# Choosing the warping of a Dirac cone

A two-state model describes electrons on a surface with threefold symmetry. A term linear in the wave vector $k$, of strength $v$, keeps the pseudospin in the plane; a cubic warping term, of strength $\lambda$, tilts it out. Warping also dents the constant-energy contour inwards. The task is to get the largest tilt at a Fermi energy of 0.010 hartree without dents. The parameters are illustrative: in a real material, higher-order terms can shift the onset of dents, and pseudospin need not equal true spin.

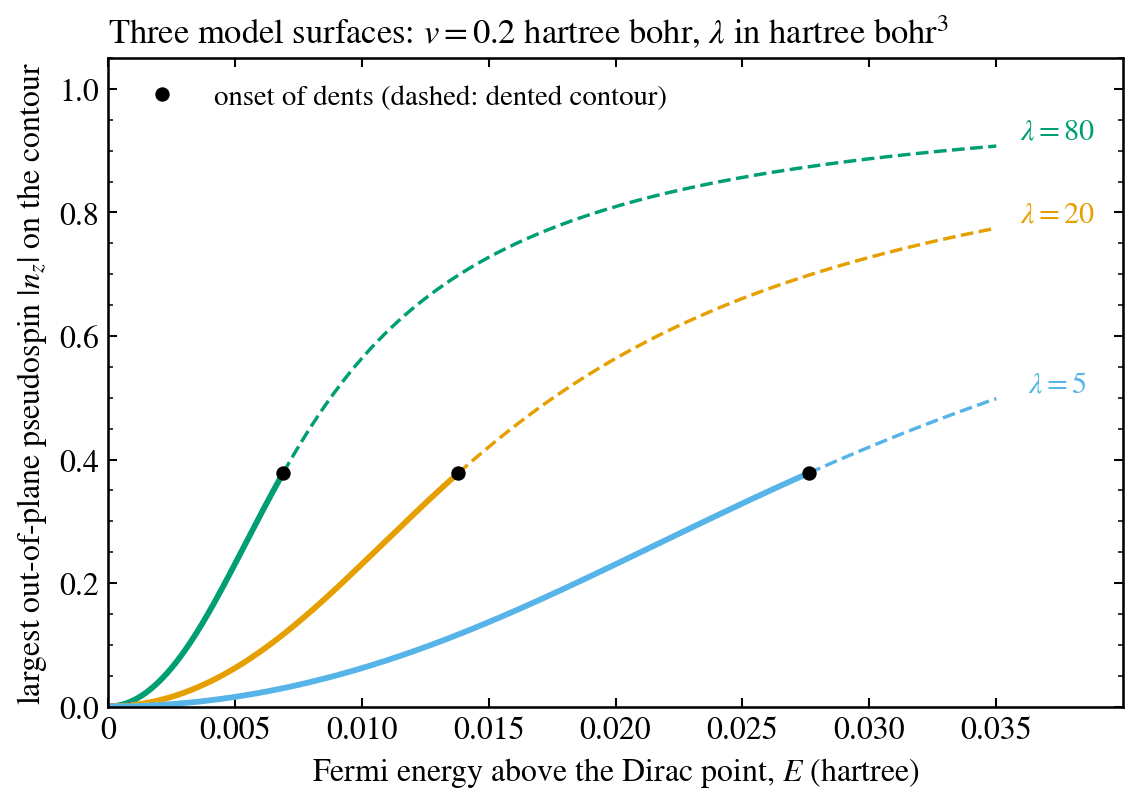

**Examiner:** Which of the three surfaces would you take?

**Student:** At 0.010 the green curve is highest, but it is already dashed. Of the two solid curves, orange is higher. So $\lambda=20$.

**Examiner:** Now choose $\lambda$ freely, with $v$ fixed.

**Student:** The orange dot lies just below 0.014. I want it at 0.010, a factor of 1.4 lower, so I raise $\lambda$ by 1.4, to 28.

**Examiner:** Test that rule on the orange and green dots.

**Student:** There $\lambda$ grows fourfold, but the onset energy only halves. So I need the square: $20\times1.4^2\approx39$. Since the dot is slightly below 0.014, the limit is slightly below 39.

**Examiner:** Why the square?

**Student:** The warping term relative to the linear one is $\lambda k^3/(vk)=\lambda k^2/v$. With $k$ measured in units of $E/v$, only $\lambda E^2/v^3$ matters. Equal $\lambda E^2$ means the same contour shape and the same tilt.

**Examiner:** Could another $\lambda$, at another energy, give more tilt before dents appear?

**Student:** No. Compare the heights of the three dots: that is the ceiling in this model.

**Examiner:** Your design value?

**Student:** $\lambda=35$ hartree bohr$^3$, which leaves a margin. To find its tilt, I read the orange curve at $0.010\sqrt{35/20}\approx0.0132$ hartree. That is still on the solid part, only a little below the dot.